Dear colleague,

When an orbital triplet couples linearly to a doubly degenerate vibration of e symmetry, its three lowest vibronic states remain degenerate. The matrix elements among them of the orbital angular momentum, the spin–orbit interaction and the trigonal strain coupling are multiplied by the Ham reduction factor

$$\gamma=\exp\left(-\frac{3E_{\rm JT}}{2\hbar\omega}\right),\tag{1}$$

while operators of E symmetry keep their full size. Here $\omega$ is the angular frequency of the vibration, and the Jahn–Teller energy $E_{\rm JT}$ is the amount by which the coupling lowers the ground level. I derive (1) for you first from the vibronic wave functions and then from a summed perturbation series. After that I state the premises of each route and apply the result to a model of Fe²⁺ in CaO.

## The model and its conventions

Take a site of cubic symmetry, with $x,y,z$ along the fourfold axes. The triplet consists of three real orthonormal states $|1\rangle,|2\rangle,|3\rangle$ that transform as $yz$, $zx$, $xy$ and do not depend on the nuclear coordinates. All states and vibrations are even, so I drop the parity label. In this basis define the matrices $(l_a)_{jk}=-i\epsilon_{ajk}$, where $\epsilon_{ajk}$ is the Levi-Civita symbol and $a=x,y,z$ is counted as 1, 2, 3. They obey the commutation rules of an angular momentum $l=1$. From them form

$$\mathcal E_u=\tfrac12(3l_z^2-2)=\mathrm{diag}\left(\tfrac12,\tfrac12,-1\right),\qquad \mathcal E_v=\tfrac{\sqrt3}{2}(l_x^2-l_y^2)=\mathrm{diag}\left(-\tfrac{\sqrt3}{2},\tfrac{\sqrt3}{2},0\right).\tag{2}$$

Every orbital operator within the triplet is a combination of the nine matrices in this table, where $e_{ab}$ is the strain tensor.

| Symmetry | Matrices | Form in the real basis | Couplings of this symmetry |
|---|---|---|---|
| A₁ | unit matrix | diagonal | hydrostatic strain |
| E | $\mathcal E_u,\ \mathcal E_v$ | diagonal | strains $2e_{zz}-e_{xx}-e_{yy}$ and $e_{xx}-e_{yy}$ |
| T₁ | $l_x,\ l_y,\ l_z$ | off-diagonal, imaginary | orbital Zeeman term, orbital factor of the spin–orbit term |
| T₂ | $l_yl_z+l_zl_y$ and its cyclic partners | off-diagonal, real | trigonal strains $e_{yz},\ e_{zx},\ e_{xy}$ |

The vibration has normal coordinates $Q_u$ and $Q_v$, which transform as $2z^2-x^2-y^2$ and $\sqrt3(x^2-y^2)$, with momenta $P_u,P_v$ and effective mass $\mu$. With a harmonic restoring force and a linear coupling of strength $V$, the Hamiltonian is

$$H=\frac{P_u^2+P_v^2}{2\mu}+\frac{\mu\omega^2}{2}(Q_u^2+Q_v^2)+V(Q_u\mathcal E_u+Q_v\mathcal E_v).\tag{3}$$

Introduce the dimensionless coordinate $\mathbf q=(\mu\omega/\hbar)^{1/2}(Q_u,Q_v)$, its momentum $\mathbf p=-i\,\partial/\partial\mathbf q$, and the coupling constant $f=V/(\hbar\mu\omega^3)^{1/2}$. Both matrices in (2) are diagonal, so $H$ separates into three vibrational problems:

$$H=\hbar\omega\Big(1+\sum_j|j\rangle\langle j|\,h_j\Big),\qquad h_j=h_0+f\,\mathbf n_j\cdot\mathbf q,\qquad h_0=\tfrac12(\mathbf p^2+\mathbf q^2)-1.\tag{4}$$

The lowest eigenvalue of $h_0$ is zero. The vectors $\mathbf n_j$ collect the diagonal entries of (2): $\mathbf n_1=(\tfrac12,-\tfrac{\sqrt3}{2})$, $\mathbf n_2=(\tfrac12,\tfrac{\sqrt3}{2})$ and $\mathbf n_3=(-1,0)$. They are unit vectors at equal angles, with

$$\mathbf n_j\cdot\mathbf n_k=-\tfrac12,\qquad |\mathbf n_j-\mathbf n_k|^2=3\qquad(j\ne k).\tag{5}$$

Each $h_j$ is a Schrödinger operator whose potential grows without bound in every direction. By the standard theorem for such operators its spectrum is discrete, and its normalized ground state $\chi_j(\mathbf q)$ is nondegenerate and can be chosen positive, as I do. A rotation of the $\mathbf q$ plane through $2\pi/3$ permutes the three $h_j$, so they share one lowest eigenvalue $w$, and $E_{\rm JT}=-\hbar\omega w$. The ground level of $H$ is thus the triplet $\Psi_j=|j\rangle\chi_j$.

For an operator $O$ that acts on the electrons and not on $\mathbf q$,

$$\langle\Psi_j|O|\Psi_k\rangle=O_{jk}\,\langle\chi_j|\chi_k\rangle .\tag{6}$$

For $j=k$ the overlap is 1, so A₁ and E operators are not reduced. For $j\ne k$ the same rotation shows that the three overlaps are equal, so T₁ and T₂ operators share one factor $\gamma=\langle\chi_j|\chi_k\rangle$. Each route must now supply $w$ and $\gamma$, and neither uses a result of the other.

## First route: the overlap of displaced oscillators

Completing the square in (4) gives

$$h_j=\tfrac12\mathbf p^2+\tfrac12|\mathbf q+f\mathbf n_j|^2-1-\tfrac12f^2 .\tag{7}$$

This is the uncoupled oscillator with its centre moved to $\mathbf q=-f\mathbf n_j$ and its energy lowered by $f^2/2$. A shift of origin leaves $\mathbf p$ unchanged, so the eigenvalues are $N-f^2/2$ with $N=0,1,2,\dots$ The first excited vibronic level therefore lies $\hbar\omega$ above the ground triplet, and

$$E_{\rm JT}=\tfrac12f^2\hbar\omega=\frac{V^2}{2\mu\omega^2}.\tag{8}$$

The ground state is the oscillator Gaussian about the new centre,

$$\chi_j(\mathbf q)=\pi^{-1/2}\exp\left(-\tfrac12|\mathbf q+f\mathbf n_j|^2\right).\tag{9}$$

To integrate the product of two such functions, refer both exponents to the midpoint of the two centres:

$$\tfrac12|\mathbf q+f\mathbf n_j|^2+\tfrac12|\mathbf q+f\mathbf n_k|^2=\left|\mathbf q+\tfrac12f(\mathbf n_j+\mathbf n_k)\right|^2+\tfrac14f^2|\mathbf n_j-\mathbf n_k|^2 .$$

The last term does not depend on $\mathbf q$. The Gaussian formed from the first term integrates over the plane to $\pi$, which cancels the two normalization factors. Hence

$$\langle\chi_j|\chi_k\rangle=\exp\left(-\tfrac14f^2|\mathbf n_j-\mathbf n_k|^2\right).\tag{10}$$

For $j\ne k$, equation (5) turns this into $\gamma=\exp(-3f^2/4)$. Equation (8) gives $f^2=2E_{\rm JT}/\hbar\omega$, and (1) follows.

In the original coordinates two centres are a distance $d=\sqrt3\,|V|/\mu\omega^2$ apart, and the zero-point variance of each coordinate is $\sigma^2=\hbar/2\mu\omega$. The result is then $\gamma=\exp(-d^2/8\sigma^2)$. An off-diagonal operator changes the orbital state while leaving the nuclear wave function as it was, and its matrix element falls as the separation of the two wells grows relative to the zero-point spread.

## Second route: the perturbation series in imaginary time

Here I work with the undisplaced oscillator throughout and sum the expansion in $f$ to all orders.

**Projection onto the ground level.** Let $|0\rangle$ be the ground state of $h_0$. For a dimensionless imaginary time $\tau>0$ define

$$Z_{jk}(\tau)=\langle0|e^{-\tau h_j}\,e^{-\tau h_k}|0\rangle .\tag{11}$$

Expand each exponential in the eigenstates of its own operator. The spectra are discrete and the ground states nondegenerate, so as $\tau\to\infty$

$$e^{2\tau w}Z_{jk}\to\langle0|\chi_j\rangle\langle\chi_j|\chi_k\rangle\langle\chi_k|0\rangle .$$

The factors $\langle0|\chi_j\rangle$ are positive, being overlaps of positive functions, and they cancel in a suitable ratio. For $j\neq k$,

$$w=-\lim_{\tau\to\infty}\frac{\ln Z_{jj}}{2\tau},\qquad \gamma=\lim_{\tau\to\infty}\frac{Z_{jk}}{\sqrt{Z_{jj}Z_{kk}}}.\tag{12}$$

**The Dyson series.** The operator product in (11) is the evolution from $t=-\tau$ to $t=\tau$ under $h_0+\mathbf F(t)\cdot\mathbf q$, where $\mathbf F=f\mathbf n_k$ for $t<0$ and $\mathbf F=f\mathbf n_j$ for $t>0$. Pass to the interaction picture, $\mathbf q(t)=e^{th_0}\mathbf q\,e^{-th_0}$. Since $h_0|0\rangle=0$, the free evolution at the two ends contributes a factor 1, and

$$Z_{jk}=\sum_{n=0}^\infty\frac{(-1)^n}{n!}\langle0|\mathcal T X^n|0\rangle,\qquad X=\int_{-\tau}^{\tau}\mathbf F(t)\cdot\mathbf q(t)\,dt .\tag{13}$$

The symbol $\mathcal T$ places later times to the left. With boson operators $b_\alpha$ for $\alpha=u,v$, we have $h_0=\sum_\alpha b_\alpha^\dagger b_\alpha$ and $q_\alpha(t)=(b_\alpha e^{-t}+b_\alpha^\dagger e^{t})/\sqrt2$. In a vacuum average of two coordinates the earlier one creates a quantum and the later one destroys it, so

$$\langle0|\mathcal T q_\alpha(t)\,q_\beta(t')|0\rangle=\tfrac12\delta_{\alpha\beta}\,e^{-|t-t'|}.\tag{14}$$

**Summation.** Wick's theorem applies because $h_0$ is quadratic and $X$ is linear in the boson operators. Odd orders vanish. The order $n=2m$ is a sum over $(2m)!/(2^m m!)$ pairings, each of value $M^m$, where

$$M=\langle0|\mathcal TX^2|0\rangle=\frac12\int_{-\tau}^{\tau}\!\int_{-\tau}^{\tau}\mathbf F(t)\cdot\mathbf F(t')\,e^{-|t-t'|}\,dt\,dt' .$$

The series becomes $\sum_m(M/2)^m/m!$, which converges for every $f$ and gives $\ln Z_{jk}=M/2$.

**The integrals.** Divide the square of integration into four quadrants. In two of them the times have the same sign, $\mathbf F(t)\cdot\mathbf F(t')=f^2$, and the integral of the exponential is

$$2\int_0^\tau dt\int_0^t dt'\,e^{-(t-t')}=2\left(\tau-1+e^{-\tau}\right).$$

In the other two the times have opposite signs, $\mathbf F(t)\cdot\mathbf F(t')=f^2\,\mathbf n_j\cdot\mathbf n_k$, and the integral is

$$\int_0^\tau dt\int_{-\tau}^0dt'\,e^{-(t-t')}=\left(1-e^{-\tau}\right)^2 .$$

Adding the four contributions gives

$$\ln Z_{jk}=f^2\left(\tau-1+e^{-\tau}\right)+\tfrac12f^2\,\mathbf n_j\cdot\mathbf n_k\left(1-e^{-\tau}\right)^2.\tag{15}$$

**The limits.** The term proportional to $\tau$ yields $w=-f^2/2$ through (12), so this route finds $E_{\rm JT}=f^2\hbar\omega/2$ by itself. The whole first term of (15) is the same for all $j,k$ and cancels in the ratio, which leaves

$$\frac{Z_{jk}}{\sqrt{Z_{jj}Z_{kk}}}=\exp\left[-\tfrac12f^2(1-\mathbf n_j\cdot\mathbf n_k)\left(1-e^{-\tau}\right)^2\right].\tag{16}$$

For $j\ne k$ we have $1-\mathbf n_j\cdot\mathbf n_k=3/2$, and the limit $\tau\to\infty$ is $\exp(-3f^2/4)$, which is (1) again. In this route the reduction comes from the pairings that join the two halves of the time axis: quanta created while the ion is in one orbital state and destroyed while it is in another.

**Several modes.** Let a finite number of independent e pairs, of frequencies $\omega_r$, each couple as in (3) and contribute a Jahn–Teller energy $E_r$. Coordinates of different pairs have zero vacuum correlation, so $\ln Z_{jk}$ is a sum of terms of the form (15), each with its own coupling constant and with imaginary time measured in its own unit $1/\omega_r$. The limits give $E_{\rm JT}=\sum_rE_r$ and

$$\gamma=\exp\left(-\frac32\sum_r\frac{E_r}{\hbar\omega_r}\right),\qquad\frac1{\omega_{\rm eff}}=\sum_r\frac{E_r}{E_{\rm JT}}\,\frac1{\omega_r}.\tag{17}$$

Equation (1) therefore holds with $\omega$ replaced by the weighted harmonic mean $\omega_{\rm eff}$.

## What each route assumes

**Both routes** start from (3) and (6), and so share four premises.

1. The triplet is isolated from other electronic states, and its basis does not depend on the nuclear coordinates.
2. The site is cubic, and the triplet couples to e vibrations and to no others.
3. The vibration is harmonic and the coupling is linear.
4. The operator being reduced does not act on the nuclear coordinates.

To use the reduced operators as an effective Hamiltonian for your spectra, I adopt two further premises. The perturbation, of size $W$, must satisfy $W\ll\gamma\hbar\omega$, so that it is taken in first order within the ground triplet: its second-order terms, at most of order $W^2/\hbar\omega$, are then small compared with the reduced first-order terms, of order $\gamma W$. The temperature $T$ must satisfy $k_BT\ll\hbar\omega$, so that the signal comes from that triplet. Neither derivation assumes that $E_{\rm JT}/\hbar\omega$ is small or large.

The pattern of the reduction needs fewer premises than its value. The twofold rotations about the cube axes leave $Q_u$ and $Q_v$ unchanged and multiply the three orbital states by three different sets of signs. Any potential of cubic symmetry built from these two coordinates is therefore diagonal in $j$. If you add anharmonic or quadratic coupling terms and the potential still confines, (6) continues to hold. E operators remain unreduced, and T₁ and T₂ operators share a factor with $0<\gamma\le1$, by positivity and the Cauchy–Schwarz inequality. Premise 3 is what gives this factor the form (1).

**The first route** uses premise 3 to make the three potentials copies of one paraboloid that differ by a translation. It takes the oscillator eigenfunctions as known, and it uses the equality of their widths when the exponents are combined about the midpoint. It involves no series and no limit, and it supplies the whole vibronic spectrum along with $\gamma$.

**The second route** uses premise 3 as the condition for Wick's theorem. It uses premise 2 to keep the orbital label fixed during each half of the evolution, so that $\mathbf F(t)$ is an ordinary vector and no orbital matrices have to be time-ordered. Its projection step requires a gap above each $\chi_j$ and a nonzero overlap $\langle0|\chi_j\rangle$, both supplied by the ground-state theorem quoted above. It needs neither the form of $\chi_j$ nor the positions of the minima, since the vibration enters through the correlation function (14). The parameter $\tau$ serves to project, and no thermal average is taken.

## A model of Fe²⁺ in CaO

Place Fe²⁺ on a calcium site, at the centre of a regular oxygen octahedron, and assume a high-spin $3d^6$ configuration with an isolated ${}^5T_2$ ground term, of spin $S=2$. Its orbital states are those of one $d$ electron outside a spherical half-filled shell. Measure angular momenta in units of $\hbar$ and take pure $d$ functions. Then $L_z(yz)=-i\,zx$, whereas $(l_z)_{21}=+i$, and likewise for the cyclic partners, so $\mathbf L=-\mathbf l$ within the term.

Take the perturbation to be $\lambda\,\mathbf L\cdot\mathbf S+\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S)$, with spin–orbit constant $\lambda<0$, magnetic field $\mathbf B$, Bohr magneton $\mu_B$ and positive free-electron factor $g_e$. The spin operator is a unit matrix in the orbital space and is not reduced. By (6), the first-order Hamiltonian is

$$H_{\rm eff}=\gamma|\lambda|\;\mathbf l\cdot\mathbf S+\mu_B\mathbf B\cdot(g_e\mathbf S-\gamma\,\mathbf l).\tag{18}$$

With $\mathbf J=\mathbf l+\mathbf S$, the product $\mathbf l\cdot\mathbf S=\tfrac12[J(J+1)-8]$ equals $-3$, $-1$ and $2$ for $J=1,2,3$. The lowest level has $J=1$ and lies $2\gamma|\lambda|$ below the next. Within it the projection theorem gives $\mathbf S\to\tfrac32\mathbf J$ and $\mathbf l\to-\tfrac12\mathbf J$. For $\mu_BB\ll\gamma|\lambda|$ and $|\lambda|\ll\gamma\hbar\omega$, its $g$ factor is

$$g=\tfrac32g_e+\tfrac12\gamma .\tag{19}$$

Since $0<\gamma\le1$, this expression lies between 3.503 , its value without coupling, and 3.003 . The eigenvectors of $\mathbf l\cdot\mathbf S$ do not depend on $\gamma$. For strain energies small compared with $\gamma|\lambda|$, the splitting of the $J=1$ level by an E strain is therefore unchanged, and its splitting by a trigonal strain is multiplied by $\gamma$.

For numbers, with energies quoted as wavenumbers, I assume $E_{\rm JT}$ = 200 cm⁻¹. The transverse and longitudinal optical frequencies of CaO are 311 and 585 cm⁻¹ (compiled values, Rakesh Roshan 2021). I assume that the e mode has one or the other of these frequencies, or that two e modes, one at each, share $E_{\rm JT}$ equally. The results belong to this model and are not measured properties of the iron centre.

| Assumed mode | $\hbar\omega_{\rm eff}$ (cm⁻¹) | $E_{\rm JT}/\hbar\omega_{\rm eff}$ | $\gamma$ | $g$ from (19) |
|---|---|---|---|---|
| at the transverse frequency | 311 | 0.643 | 0.381 | 3.194 |
| at the longitudinal frequency | 585 | 0.342 | 0.599 | 3.303 |
| two modes, equal shares | 406 | 0.492 | 0.478 | 3.242 |

**A bound on the second-order shift.** Equation (6) also lets you check the first-order premise. Let $\psi$ be a $J=1$ state of the vibronic ground level and $W=|\lambda|\,\mathbf l\cdot\mathbf S$. The part of $(\mathbf l\cdot\mathbf S)^2$ that is diagonal in the real orbital basis is $D=\sum_al_a^2S_a^2$. By cubic symmetry $D$ is a constant within $J=1$, equal to the trace of $l_z^2S_z^2$ over that level.

The Clebsch–Gordan coefficients give weight $3/5$ to $(m_l,m_S)=(\mp1,\pm2)$ in the states $M_J=\pm1$, and total weight $3/5$ to $(\pm1,\mp1)$ in the state $M_J=0$. All other components have $m_lm_S=0$. Thus $D=(4+1+4)\times\tfrac35=\tfrac{27}{5}$, and the off-diagonal part contributes $9-\tfrac{27}{5}=\tfrac{18}{5}$ before it is reduced by $\gamma$.

The component of $W\psi$ within the ground level has squared norm $9\gamma^2\lambda^2$. The component in the excited vibronic levels therefore has squared norm

$$\lambda^2\left(\tfrac{27}{5}+\tfrac{18}{5}\gamma-9\gamma^2\right)=\tfrac95\lambda^2(1-\gamma)(3+5\gamma).\tag{20}$$

Every such level lies at least $\hbar\omega_{\min}$ higher, where $\omega_{\min}$ is the lowest coupled frequency. The magnitude of the second-order shift is consequently at most (20) divided by $\hbar\omega_{\min}$. Its ratio to the magnitude $3\gamma|\lambda|$ of the first-order shift is at most $|\lambda|/\lambda_*$, with

$$\lambda_*=\frac{5\gamma\,\hbar\omega_{\min}}{3(1-\gamma)(3+5\gamma)} .\tag{21}$$

For the three rows of the table, $\lambda_*$ is 65.1, 243 and 88.0 cm⁻¹. An assumed $|\lambda|$ of 100 cm⁻¹ makes the bound on the ratio 1.54, 0.412 and 1.14. In the first and third cases it exceeds 1 and does not establish the first-order premise, so you should read the tabulated $g$ as the limit for $|\lambda|\ll\gamma\hbar\omega_{\min}$.

In that limit, and for the isolated term of pure $d$ functions assumed here, the model's $g$ factor gives $\gamma=2g-3g_e$. Through (17) it then fixes the ratio $E_{\rm JT}/\hbar\omega_{\rm eff}=-\tfrac23\ln\gamma$, and you need a separate value of $\omega_{\rm eff}$ to obtain $E_{\rm JT}$ itself.

The reduction factor $\gamma$ of (17) is plotted against $E_{\rm JT}$ for the three assumed cases, with $\hbar\omega_{\rm eff}$ held at 311, 406 and 585 cm⁻¹; it falls exponentially from 1, and faster the lower the frequency. Along the horizontal line you can see that the value $\gamma$ = 0.478, which two modes give at the assumed 200 cm⁻¹, would equally follow from $E_{\rm JT}$ = 153 cm⁻¹ at the transverse frequency or 288 cm⁻¹ at the longitudinal one.

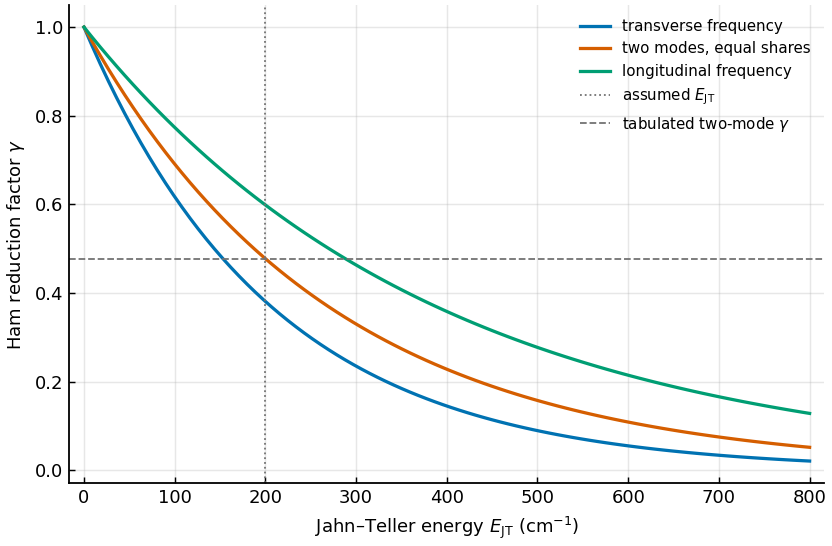

